Kivelson–Wilson formula for the quartic centrifugal distortion constants

Question

The term of fourth degree in the angular momentum in the effective rotational Hamiltonian of a molecule is written

H₄ = ¼ Σ τ_αβγδ J_α J_β J_γ J_δ.  (1)

Derive τ from the harmonic force field, classically and by perturbation theory. Show that τ_αβαβ ≤ 0. Evaluate the constants for a model of H₂O with a general valence force field.

Premises and conventions

(a) A nonlinear molecule of N point nuclei with masses m_n moves on one potential surface V. Its 3N − 6 independent internal coordinates R_i vanish at equilibrium, and V = ½ RᵀFR + O(R³), with F symmetric and positive definite.

(b) In the body frame, with origin at the centre of mass, nucleus n lies at X_n = X_n° + ξ_n. The displacements obey the Eckart conditions Σ m_n ξ_n = 0 and Σ m_n X_n° × ξ_n = 0.

(c) The inertia tensor is I = Σ m_n (|X_n|² E − X_n X_nᵀ), with E the unit matrix, and μ = I⁻¹. At equilibrium I is diagonal, with moments I_x, I_y, I_z. A superscript (i) means ∂/∂R_i at equilibrium.

(d) Greek indices run over x, y, z. The body components J_α of the total angular momentum have the dimension of action.

(e) The distortion is small, so that V and μ may be expanded about equilibrium. The quantum treatment takes a nondegenerate harmonic vibrational level, retains the coupling linear in the displacements and quadratic in J, and drops rotational energy differences against vibrational quanta in the energy denominators.

Step 1. Energy at given angular momentum

The mass-weighted Cartesian Hessian of V has 3N − 6 positive eigenvalues λ_k = ω_k². Let l_nk be the part of the kth orthonormal eigenvector that belongs to nucleus n. These eigenvectors are orthogonal to the translations and rotations, so the displacements

ξ_n = (1/√m_n) Σ_k l_nk Q_k

satisfy (b), and V = ½ Σ λ_k Q_k² + O(Q³) in the normal coordinates Q_k.

If the frame turns with angular velocity Ω, nucleus n has velocity Ω × X_n + dξ_n/dt. With Q̇ = dQ/dt the kinetic energy is

T = ½ ΩᵀIΩ + ΩᵀZQ̇ + ½ Q̇ᵀQ̇,

where ZQ̇ = Σ m_n X_n × dξ_n/dt. The second Eckart condition removes X_n° from this sum, so the matrix Z is linear in Q. The angular momentum is J = ∂T/∂Ω = IΩ + ZQ̇. On substituting Ω = μ(J − ZQ̇), the cross terms cancel:

T = ½ JᵀμJ + ½ Q̇ᵀ(E − ZᵀμZ)Q̇.

For small Q the second form is positive definite. At given J and shape the energy is therefore least for Q̇ = 0, where it equals

W = V + ½ Σ μ_αβ J_α J_β.  (2)

Step 2. Classical minimisation

Expanding (2) gives

W = H_rot + gᵀR + ½ RᵀFR + O(R³) + O(J²R²),

H_rot = Σ J_α²/(2I_α),  g_i = ½ Σ μ_αβ^(i) J_α J_β.

Complete the square:

gᵀR + ½ RᵀFR = ½ (R + F⁻¹g)ᵀF(R + F⁻¹g) − ½ gᵀF⁻¹g.

Since F is positive definite, the minimum lies at R = −F⁻¹g. This distortion is of order J², so both remainders in W are of order J⁶. The quartic term is thus

H₄ = −½ gᵀF⁻¹g = −(1/8) Σ_αβγδ Σ_ij μ_αβ^(i) (F⁻¹)_ij μ_γδ^(j) J_α J_β J_γ J_δ.

Comparison with (1) gives the Kivelson–Wilson formula

τ_αβγδ = −½ Σ_ij μ_αβ^(i) (F⁻¹)_ij μ_γδ^(j).  (3)

Classical components commute, so (3) includes a convention for sharing a coefficient among the orderings of its four factors. Step 5 recovers (3) for operators in the order written in (1).

Step 3. Derivatives of the inertia tensor

Differentiating μI = E gives μ^(i) = −μ I^(i) μ. At equilibrium μ is diagonal, so

μ_αβ^(i) = −I_αβ^(i)/(I_α I_β),  (4)

and (3) becomes

τ_αβγδ = −Σ_ij I_αβ^(i) (F⁻¹)_ij I_γδ^(j)/(2 I_α I_β I_γ I_δ).  (5)

Step 4. Normal coordinates

To first order R = LQ, with L square and invertible. The two expressions for V agree if LᵀFL = Λ, the diagonal matrix of the λ_k. Inversion gives F⁻¹ = LΛ⁻¹Lᵀ. By the chain rule,

a_k^αβ = ∂I_αβ/∂Q_k = Σ_i I_αβ^(i) L_ik

at equilibrium. Inserting F⁻¹ in (5) and summing over i and j yields

τ_αβγδ = −½ Σ_k a_k^αβ a_k^γδ/(λ_k I_α I_β I_γ I_δ).  (6)

Differentiating the definition in (c) gives the symmetric tensors a_k from the eigenvectors:

a_k = Σ_n √m_n [2(X_n°·l_nk) E − X_n° l_nkᵀ − l_nk X_n°ᵀ].  (7)

Step 5. Second-order perturbation theory

Under (a) and (b) the quantum Hamiltonian is Watson's,

H = ½ (J − π)ᵀμ′(J − π) + ½ Σ P_k² + V − (ħ²/8) tr μ′,

where P_k is conjugate to Q_k, π = ZP and μ′ = (I − ZZᵀ)⁻¹. Because ZZᵀ is quadratic in Q, μ′ and μ have the same value and first derivatives at equilibrium. Terms containing π carry at most one factor J. The Hamiltonian retained under (e) is therefore

H = ½ Σ (P_k² + λ_k Q_k²) + H_rot + Σ Q_k G_k,

G_k = −½ Σ a_k^αβ J_α J_β/(I_α I_β).

Each G_k is Hermitian, because a_k is symmetric, and acts on the rotational variables.

The coupling has no first-order effect, since ⟨v|Q_k|v⟩ = 0 for vibrational quantum number v. In second order, a product of two different modes cannot restore the initial vibrational state, so the modes contribute separately. Mode k connects v with v + 1 and v − 1:

|⟨v + 1|Q_k|v⟩|² = ħ(v + 1)/(2ω_k),  |⟨v − 1|Q_k|v⟩|² = ħv/(2ω_k).

By (e) the denominators are −ħω_k and +ħω_k. They contain no rotational operator, so

H₄ = Σ_k G_k² [ħ/(2ω_k)] [−(v_k + 1) + v_k]/(ħω_k) = −Σ_k G_k²/(2λ_k).  (8)

The vibrational quantum numbers cancel. Writing out G_k², without commuting any factors, gives (1) with the coefficients (6), which equal (3). The two derivations agree.

Step 6. Symmetry and sign

From (6), τ_αβγδ = τ_βαγδ = τ_αβδγ = τ_γδαβ. For equal index pairs,

τ_αβαβ = −½ Σ_k (a_k^αβ)²/(λ_k I_α² I_β²) ≤ 0,

because every λ_k is positive. Equality requires a_k^αβ = 0 for every mode. By (8), H₄ is minus a sum of squares of Hermitian operators, so none of its expectation values is positive. For unequal index pairs the terms of (6) are products of different factors, and this argument fixes no sign.

Step 7. Illustration: a model of H₂O

Geometry. Let the bond length be r, the bond angle θ = 2φ, and the hydrogen and oxygen masses m and M. Put s = sin φ, c = cos φ and κ = M/(M + 2m), so that M(1 − κ) = 2mκ. The molecule lies in the xy plane with y along the bisector. The hydrogen nuclei 1 and 2 are at (±rs, κrc) and the oxygen nucleus is at (0, −(1 − κ)rc). Then

I_x = 2mκr²c²,  I_y = 2mr²s²,  I_z = I_x + I_y.  (9)

With b₁ = ξ₁ − ξ_O and b₂ = ξ₂ − ξ_O, to first order,

Δr₁ = (s, c)·b₁,  Δr₂ = (−s, c)·b₂,  rΔθ = (c, −s)·b₁ + (−c, −s)·b₂.  (10)

The three vibrations lie in the plane, so I_xz = I_yz = 0 and I_zz = I_xx + I_yy hold during the motion.

Force field. The general valence force field is

V = ½ f_r (Δr₁² + Δr₂²) + ½ f_θ (rΔθ)² + f_rr Δr₁Δr₂ + f_rθ (Δr₁ + Δr₂) rΔθ.  (11)

Choose R₁ = (Δr₁ + Δr₂)/√2, R₂ = rΔθ and R₃ = (Δr₁ − Δr₂)/√2. Then F₁₁ = f_r + f_rr, F₁₂ = √2 f_rθ, F₂₂ = f_θ, F₃₃ = f_r − f_rr and F₁₃ = F₂₃ = 0. With D = F₁₁F₂₂ − F₁₂², the matrix K = F⁻¹ has

K₁₁ = F₂₂/D,  K₁₂ = −F₁₂/D,  K₂₂ = F₁₁/D,  K₃₃ = 1/F₃₃.

Symmetric distortions. R₁ and R₂ preserve the mirror plane x = 0, so the axes do not turn and I_xy stays zero. They change r by R₁/√2 and φ by R₂/(2r). Equations (9) and (4) give

μ_αα^(1) = −√2/(r I_α) for α = x, y, z,
μ_xx^(2) = tan φ/(r I_x),
μ_yy^(2) = −cot φ/(r I_y),
μ_zz^(2) = (I_x tan φ − I_y cot φ)/(r I_z²).

Antisymmetric distortion. Displace the hydrogen nuclei by (κu, ±w) and the oxygen nucleus by (−(1 − κ)u, 0). The centre of mass stays fixed, and (10) gives R₁ = R₂ = 0 and R₃ = √2 (su + cw). The second Eckart condition reads 2mr(sw − κcu) = 0. Hence

u = sR₃/[√2 (s² + κc²)],  w = κcR₃/[√2 (s² + κc²)].

To first order the diagonal elements of I are unchanged, and

ΔI_xy = −2mr(sw + κcu) = −√2 I_x I_y R₃/(I_z rsc).

By (4), μ_xy^(3) = √2/(I_z rsc).

Constants. Equation (3) now gives

τ_ααββ = −½ [K₁₁ μ_αα^(1) μ_ββ^(1) + K₁₂ (μ_αα^(1) μ_ββ^(2) + μ_αα^(2) μ_ββ^(1)) + K₂₂ μ_αα^(2) μ_ββ^(2)],

τ_xyxy = −1/(I_z² r²s²c² F₃₃).

Constants such as τ_xxxy vanish because K₁₃ = K₂₃ = 0, and those with an index pair xz or yz vanish by planarity. Seven constants remain:

H₄ = ¼ Σ_αβ τ_ααββ J_α² J_β² + ¼ τ_xyxy (J_x J_y + J_y J_x)².

Numbers. The masses are given as m = 1.008 amu and M = 15.995 amu. The assumed parameters of the model are r = 0.96 Å, θ = 105°, f_r = 850 N/m, f_θ = 75 N/m, f_rr = −10 N/m and f_rθ = 25 N/m. All results below belong to this model.

Equation (9) gives I_x = 0.611 amu Å², I_y = 1.17 amu Å² and I_z = 1.78 amu Å².

For a second evaluation, insert (10) in (11) and diagonalise the mass-weighted Hessian in the six in-plane Cartesian displacements. The harmonic wavenumbers ω_k/(2πc₀), with c₀ the speed of light, are 1635, 3841 and 3953 cm⁻¹. The eigenvectors give the a_k through (7), and then τ through (6).

The values of ħ⁴τ/(hc₀), in cm⁻¹, are:

τ_xxxx: −0.0906 from (3), −0.0906 from (6)
τ_yyyy: −0.00824 from (3), −0.00824 from (6)
τ_zzzz: −9.20 × 10⁻⁴ from (3), −9.20 × 10⁻⁴ from (6)
τ_xxyy: 0.0184 from (3), 0.0184 from (6)
τ_xxzz: −0.00274 from (3), −0.00274 from (6)
τ_yyzz: −0.00138 from (3), −0.00138 from (6)
τ_xyxy: −0.00385 from (3), −0.00385 from (6)

The two evaluations agree. The four constants of the form τ_αβαβ are negative, as Step 6 requires. The constant

τ_xxyy = [K₂₂ − 2K₁₁ − √2 K₁₂ (cot φ − tan φ)]/(2r² I_x I_y)

is positive: opening the angle raises I_y and lowers I_x, and the resulting bending term K₂₂ outweighs the other two terms.

As the bond angle opens, −τ_xxxx rises steeply, because I_x tends to zero when the molecule straightens, while −τ_yyyy falls and −τ_zzzz hardly changes. The curves show the magnitudes of the four negative constants τ_αβαβ and of the positive τ_xxyy, calculated from (3) as functions of θ with the masses, the four force constants and r = 0.96 Å held fixed. The vertical line marks θ = 105°, the angle used for the values listed above.

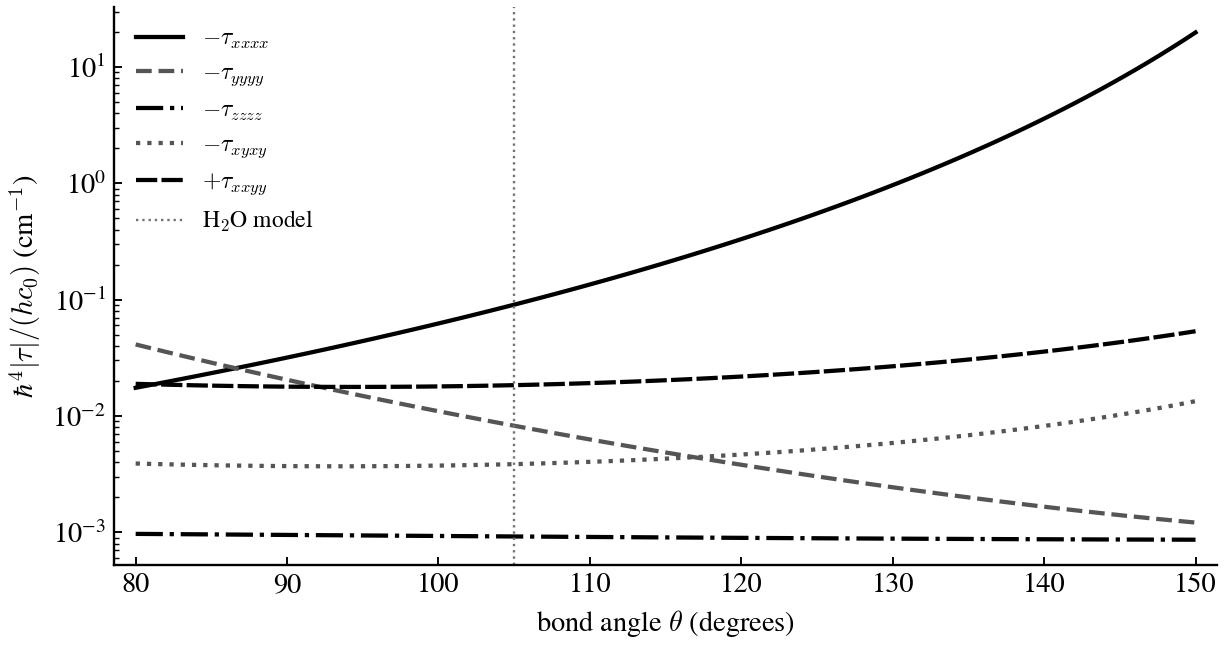

